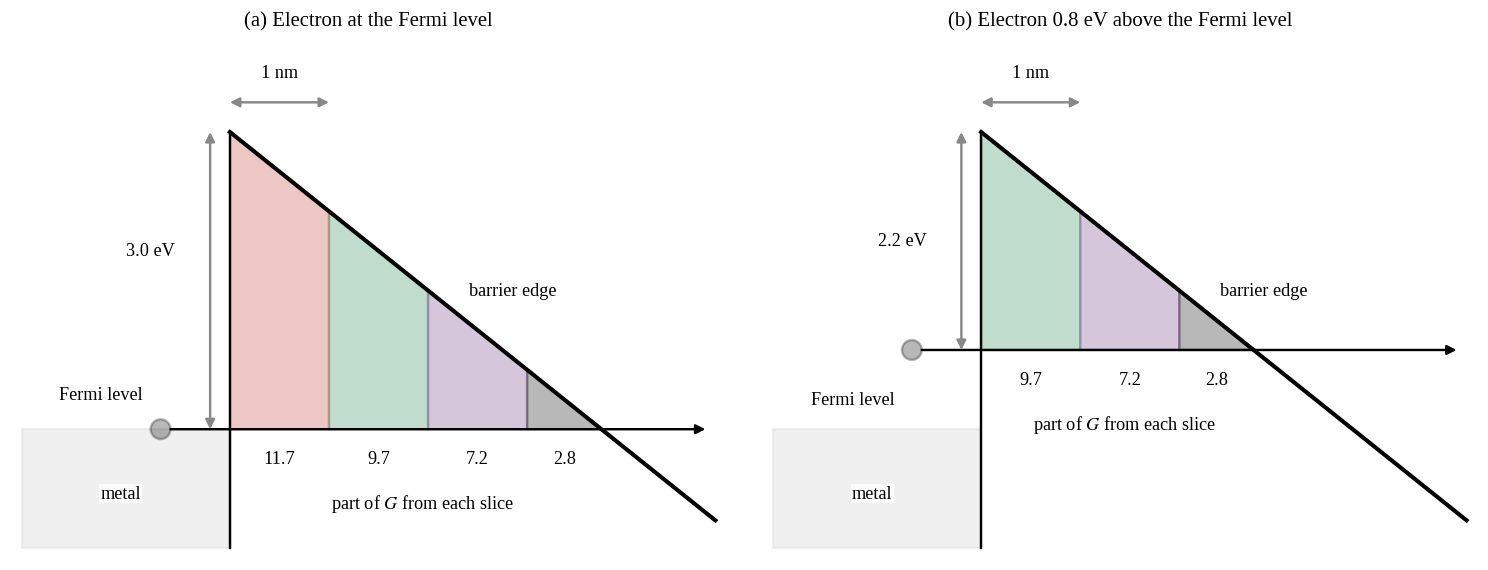

The drawing is a model: a triangular barrier in a uniform field, with a tunnelling mass of half the electron mass. An electron heading straight along the field gets through with probability $e^{-G}$.

**1. The electron in (b) starts 0.8 eV higher. Which part of the barrier has it been spared?**

Match the colours. Every slice that survives in (b) has the same shape as its partner in (a), moved 1 nm towards the metal. The line of flight has risen by exactly the amount the barrier edge falls in 1 nm. So the whole saving in $G$ is the number under the one colour missing from (b), and it raises the transmission about $10^5$-fold.

**2. How much energy multiplies the transmission by $e$, for an electron close to the Fermi level?**

Call this energy $d$; then $1/d$ is the rate at which $G$ falls with energy. Divide the first two slice labels in (a) by 0.8 eV. The rates are 14.6 and 12.1 per eV, averages that belong to the middles of the two steps, 0.4 and 1.2 eV above the Fermi level. Going back half a step, to the Fermi level itself, adds about 1.3, giving 15.9 per eV and $d\approx 63$ meV.

In the picture, a tiny energy gain $\delta$ removes a sliver of width $\delta/eF$ at the metal surface, where $eF$ is the slope of the barrier edge. If the wave decays there at rate $\kappa_0$, then $G$ drops by $2\kappa_0\,\delta/eF$. Hence $1/d=2\kappa_0/eF$: the height of the triangle at the metal enters through $\kappa_0$, and the slope of its edge sets how wide a sliver is removed.

**3. Double the field and keep the barrier height. What happens to $d$?**

The edge now falls 0.8 eV in half a nanometre. The first slice keeps its heights but has half its width, so it contributes half as much to $G$. The same energy gain therefore saves half as much, and $d$ doubles. In a stronger field, tunnelling discriminates less between energies.

**4. Suppose the metal were so hot that $kT=75$ meV, which is more than $d$. Do ever hotter electrons carry ever more current?**

If $G$ kept falling at its initial rate, they would: transmission would grow faster with energy than the occupation shrinks, and the current would diverge. The slices show what stops this.

Each climb of 0.8 eV costs a Boltzmann exponent of $0.8/0.075=10.7$, always the same. What it saves is the next label in (a), reading from the left. The first saving exceeds the cost, the second falls short, and the third falls further short. The best compromise therefore lies near 0.8 eV above the Fermi level, which is the situation drawn in (b): heat lifts the electron past the first slice, and it tunnels through the rest.